Sidewall contact of a nanotube: why its thermal conductance saturates

A tube lies along a surface held at temperature T₀. Heat enters the resting part at x = 0, flows along the wall and leaks sideways into the surface over the contact length L. The problems below derive the contact conductance

G = √(kAg) · tanh[L √(g/(kA))]

and apply it to a model single-wall nanotube on silicon dioxide.

Premises and conventions
• k is the axial thermal conductivity and A the cross-section of the wall. Their product is K = kA, in W m/K.
• g is the interface conductance per unit contact length, in W/(m K). It covers the whole width of the contact.
• K and g are uniform, Fourier's law holds along the tube, and the temperature is uniform over each cross-section.
• The far end, x = L, passes no heat. The tube exchanges heat with the surface through g and loses none to the surroundings.
• The state is steady. θ(x) = T(x) − T₀ is the excess temperature, θ₀ = θ(0), and G is the heat flow entering at x = 0 divided by θ₀.

PROBLEM 1. The balance on a slice

Find the equation for θ(x) and the length scale it contains.

Solution. The heat flow along the tube, counted positive towards larger x, is

q(x) = −K dθ/dx.

A slice between x and x + dx gives the heat gθ dx to the surface. In the steady state this equals the difference between what enters and what leaves along the axis:

q(x) − q(x + dx) = gθ dx, so −dq/dx = gθ.

Inserting q gives

K d²θ/dx² = gθ, or d²θ/dx² = θ/λ², with λ = √(K/g) = √(kA/g).

The unit of K/g is (W m/K)/(W/(m K)) = m², so λ is a length. A better axial conductor has a longer λ, and a better interface has a shorter one.

The conductivity and the cross-section enter through their product. If k was obtained by dividing a known K by a chosen wall area, the same area must be used here, and the choice then cancels.

PROBLEM 2. The temperature profile

Solve the equation for a given θ₀ at the entrance and no heat flow at the far end.

Solution. The general solution can be written around the far end:

θ(x) = a cosh[(L − x)/λ] + b sinh[(L − x)/λ].

Its slope at x = L is −b/λ. No heat flow there requires b = 0. The entrance condition gives a = θ₀/cosh(L/λ), hence

θ(x) = θ₀ cosh[(L − x)/λ] / cosh(L/λ).

At the far end the excess temperature is θ₀/cosh(L/λ). When L is much smaller than λ, this ratio tends to θ₀ and the whole contact works at nearly the same temperature difference. As L/λ grows, the far end approaches the surface temperature and has less and less heat to deliver.

PROBLEM 3. The contact conductance

Find G from the heat flow at the entrance. Confirm it by adding up the heat that crosses the interface, and find where along the contact this heat crosses.

Solution. The slope at the entrance is

dθ/dx at x = 0: −(θ₀/λ) tanh(L/λ).

The entering heat flow is therefore q(0) = (Kθ₀/λ) tanh(L/λ). Since K/λ = √(Kg),

G = q(0)/θ₀ = √(kAg) tanh(L/λ) = √(kAg) tanh[L √(g/(kA))].

The heat crossing the interface is the integral of gθ from 0 to L:

(gθ₀/cosh(L/λ)) · λ sinh(L/λ) = gλθ₀ tanh(L/λ).

Because gλ = √(Kg), both routes agree, as energy conservation demands.

Stopping the integral at a distance y from the entrance gives the fraction of the heat delivered up to that point:

F(y) = 1 − sinh[(L − y)/λ] / sinh(L/λ).

For L → ∞ this becomes 1 − exp(−y/λ). In a long contact, the first length λ then delivers 63.2 % of the heat.

PROBLEM 4. Growing the contact slice by slice

Derive G again without the temperature profile, by asking what a short extra piece of contact adds.

Solution. Let a contact of length L have conductance G. Attach a slice of length dL at its entrance. The slice does two things.

• Its axial resistance dL/K stands in series with the old contact. This changes the conductance from G to G/(1 + G dL/K) = G − G² dL/K, to first order in dL.
• Its own interface adds g dL in parallel.

Together they give

dG/dL = g − G²/K, with G = 0 at L = 0.

Growth stops where the two terms balance, at G² = Kg. Call this value G∞ = √(Kg) = √(kAg). Separating the variables gives

dG/(G∞² − G²) = dL/K, so (1/G∞) artanh(G/G∞) = L/K.

With G∞/K = 1/λ this is G = G∞ tanh(L/λ), the result of Problem 3. Inserting it into the growth law gives the value of the next piece of length:

dG/dL = g [1 − tanh²(L/λ)] = g/cosh²(L/λ).

The first piece of contact earns its full interface conductance g. Later pieces earn less, because each also puts its axial resistance in series with the contact already there.

PROBLEM 5. Short contacts, long contacts and a length rule

Write u = L/λ. Find the two limits of G, the part still missing at a given u, and the length that reaches a chosen fraction f of G∞.

Solution. For small u, tanh u = u − u³/3 + …, so

G = gL [1 − L²/(3λ²) + …].

The leading term is the interface conductance of the whole contact length. For L > 0 the growth law gives dG/dL < g, hence G < gL. Since tanh u < 1, also G < G∞. The true conductance therefore lies below both simple estimates.

The full conductance G is compared with the estimates gL and G∞, all divided by G∞ and plotted against L/λ, so that the same curves hold for any fixed K and g. G starts out along gL, then bends away from it and levels off towards G∞. The two estimates cross at L = λ, where G has reached 76.2 % of G∞.

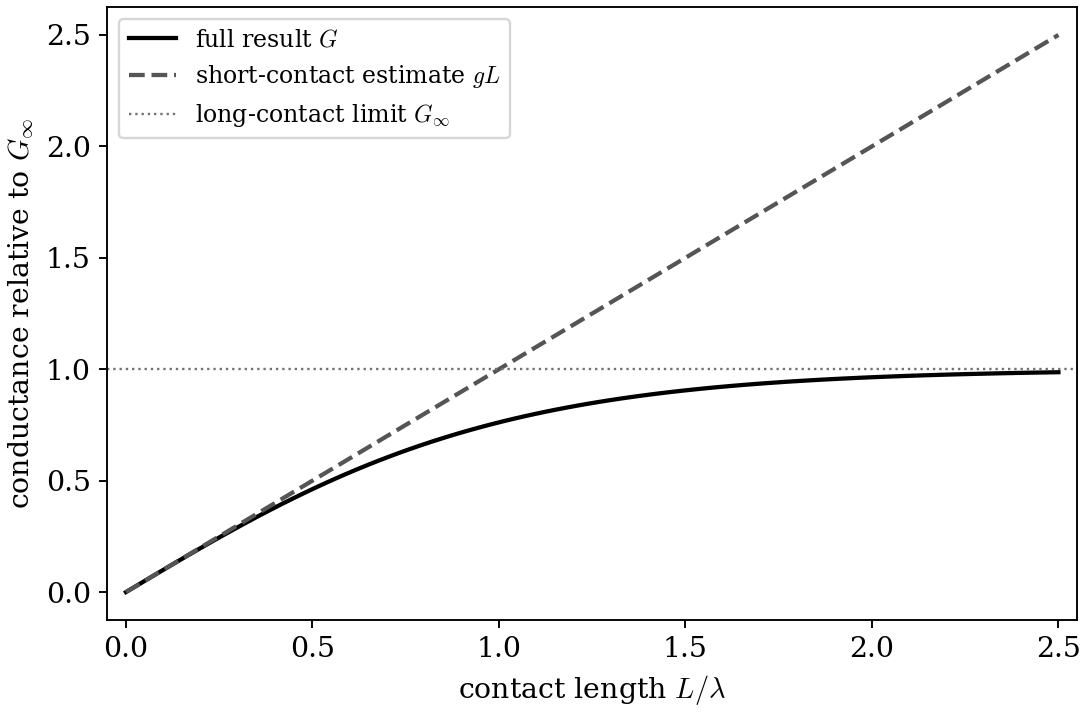

The missing fraction follows from the exponential form of tanh:

1 − G/G∞ = 1 − tanh u = 2/(e^(2u) + 1).

At L = 3λ the missing part is 0.49 % of G∞. No further length, however great, can add more than that.

Setting tanh u = f gives the length rule

L(f) = λ artanh f = (λ/2) ln[(1 + f)/(1 − f)].

For f = 0.95 this is L = 1.83 λ.

PROBLEM 6. Which parameter pays?

Find the percentage change of G for a one-percent change of g, of K and of L, each for small changes with the other two held fixed.

Solution. Take the logarithm of G = √(Kg) tanh u with u = L√(g/K). The derivative of ln tanh u with respect to ln u is

u/(sinh u cosh u) = 2u/sinh 2u.

Since u varies as g^(1/2), K^(−1/2) and L, the three sensitivities are

S_g = ∂ln G/∂ln g = 1/2 + u/sinh 2u
S_K = ∂ln G/∂ln K = 1/2 − u/sinh 2u
S_L = ∂ln G/∂ln L = 2u/sinh 2u

For u → 0 they tend to 1, 0 and 1: a short contact is governed by its interface and its length. For u → ∞ they tend to 1/2, 1/2 and 0: a long contact responds equally to interface and axial conduction, and no longer to length.

PROBLEM 7. A tube bridging two pads

A tube rests on a hot pad and on a cold pad, each with an isothermal surface. The contact length on each pad is L, and the outer ends pass no heat. A length s between the pads is suspended and exchanges no heat with its surroundings. Find the thermal resistance from one pad surface to the other.

Solution. On the cold pad θ is positive and heat leaves the tube. On the hot pad θ is negative and heat enters it. The equation of Problem 1 is linear and homogeneous, so reversing the sign of θ reverses the heat flow and leaves G unchanged. The same heat passes through the first contact, the suspended part and the second contact. Their resistances add:

R = s/K + 2/G = [s + 2λ coth(L/λ)]/K.

Each contact acts like an additional suspended length λ coth(L/λ). The profile shows the same length: the tangent to θ(x) at the contact entrance reaches zero at the distance λ coth(L/λ). For L → ∞ this length falls to λ, so extending the contacts cannot bring R below (s + 2λ)/K.

PROBLEM 8. A single-wall nanotube on silicon dioxide

A model nanotube bridges two oxide-covered pads. Its assumed parameters are a mean diameter d = 2 nm, a wall thickness b = 0.34 nm, an axial conductivity k = 2000 W/(m K) and an interface conductance g = 0.1 W/(m K). The oxide surface of each pad is taken as isothermal. The contact length on each pad is 400 nm, the suspended length is 500 nm, and the pad surfaces differ by 10 K.

(a) Find λ and G∞.
(b) Compare several contact lengths.
(c) Find the resistance and heat flow of the bridge.
(d) Decide whether doubling L or doubling g lowers the resistance more.

Solution.

(a) The wall is a ring with outer diameter d + b and inner diameter d − b. Its area is

A = (π/4)[(d + b)² − (d − b)²] = πdb = 2.14 nm².

This gives

λ = √(kA/g) = 207 nm
G∞ = √(kAg) = 2.07 × 10⁻⁸ W/K

(b) With G = G∞ tanh(L/λ):

L = 100 nm: G = 9.29 × 10⁻⁹ W/K, or 44.9 % of G∞
L = 200 nm: G = 1.55 × 10⁻⁸ W/K, or 74.8 % of G∞
L = 400 nm: G = 1.98 × 10⁻⁸ W/K, or 95.9 % of G∞
L = 800 nm: G = 2.07 × 10⁻⁸ W/K, or 99.9 % of G∞

The length rule of Problem 5 puts the fraction f = 0.95 at L = 379 nm. The chosen contact is longer than this. Multiplying g by its length would give 4.00 × 10⁻⁸ W/K, which overstates its conductance by a factor of 2.02.

(c) The suspended part contributes s/K = 1.17 × 10⁸ K/W and the two contacts together 2/G = 1.01 × 10⁸ K/W. The sum is

R = 2.18 × 10⁸ K/W.

The heat flow is 4.59 × 10⁻⁸ W. Each contact takes a temperature drop of 2.31 K, and the suspended part takes 5.37 K.

(d) At the chosen length the sensitivities of the contact conductance are S_g = 0.581 and S_L = 0.161, which favours the interface. The full formula confirms this for a doubling:

Doubling both contact lengths: R = 2.14 × 10⁸ K/W, a reduction of 1.85 %
Doubling g at both contacts: R = 1.86 × 10⁸ K/W, a reduction of 14.6 %

For this model tube, the better interface lowers the resistance more than the longer contact. Doubling g has two effects: it raises the ceiling √(kAg) by the factor √2, and it shortens λ by the same factor, so the existing length comes closer to that ceiling.